# How many cells are defective when an oxide breaks down?

Model an oxide as $N$ independent columns of $n$ cells each. Random defects arrive in the cells, and breakdown comes when every cell of one column is defective. At $t_{63}$, when 63% of such oxides have failed, what fraction $p$ of the cells is defective?

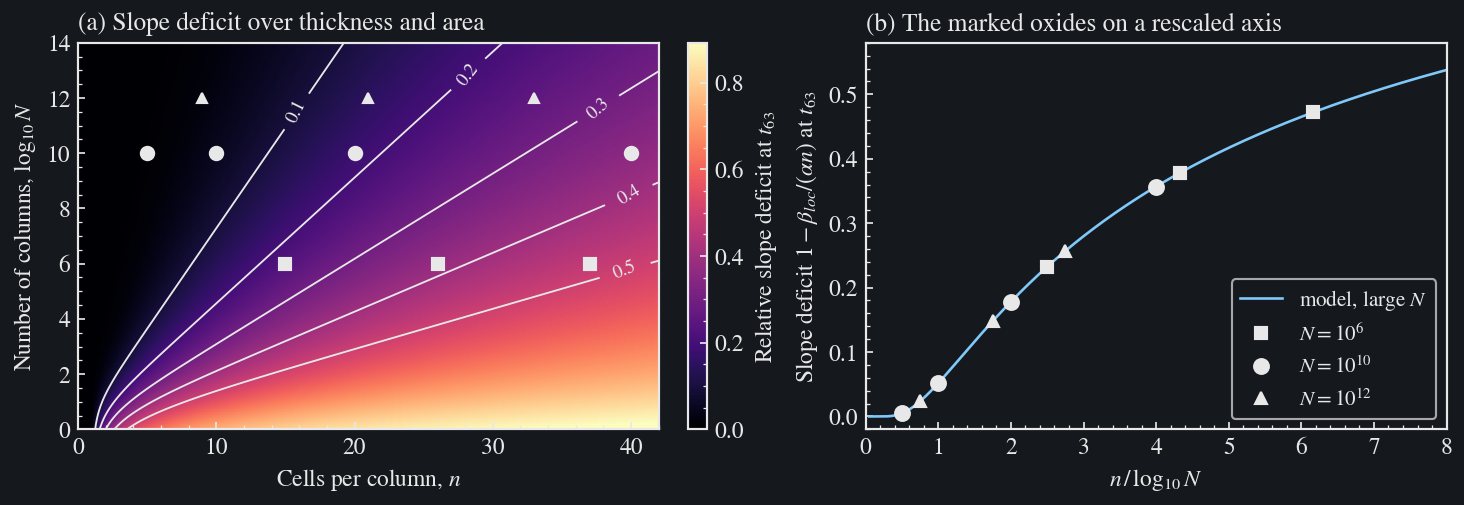

For large $N$, the expected number of complete columns at $t_{63}$ is one:

$$Np^n=1\quad\Rightarrow\quad \log_{10}N=(-\log_{10}p)\,n .$$

A line of constant $p$ in panel (a) is therefore straight, and its steepness gives $p$. The white contours are such lines above their curved feet. They mark equal loss of Weibull slope, and that loss comes from arrivals wasted on cells already defective, so it is set by $p$.

**Reading.** Follow the contour labelled 0.3. It passes height 6.2 at $n=20$ and reaches the right edge, $n=42$, at 13.0:

$$-\log_{10}p=\frac{13.0-6.2}{42-20}=0.31,\qquad p=10^{-0.31}=0.49 .$$

If each height is good to $\pm0.2$, the steepness lies between 0.29 and 0.33, so $p=0.49\pm0.02$. Everywhere on the straight part of this contour, about half of all cells are defective at $t_{63}$.

**A new case.** Take $n=24$ and $N=10^8$, which is not among the marked oxides. Now $n/\log_{10}N=3$, and

$$p=10^{-1/3}=0.46 .$$

Read the deficit $D$ from the blue curve in panel (b) at 3. The local Weibull slope is $\alpha n(1-D)$, where the mean number of arrivals per cell grows as $t^\alpha$.

Then enlarge the area a hundredfold at the same thickness. The abscissa drops to 2.4 and $p$ to 0.38. Read $D$ again and divide the new $1-D$ by the old: the slope at $t_{63}$ has risen by about 8%, with a reading error of one or two percentage points. The larger oxide fails earlier, while fewer arrivals are being wasted.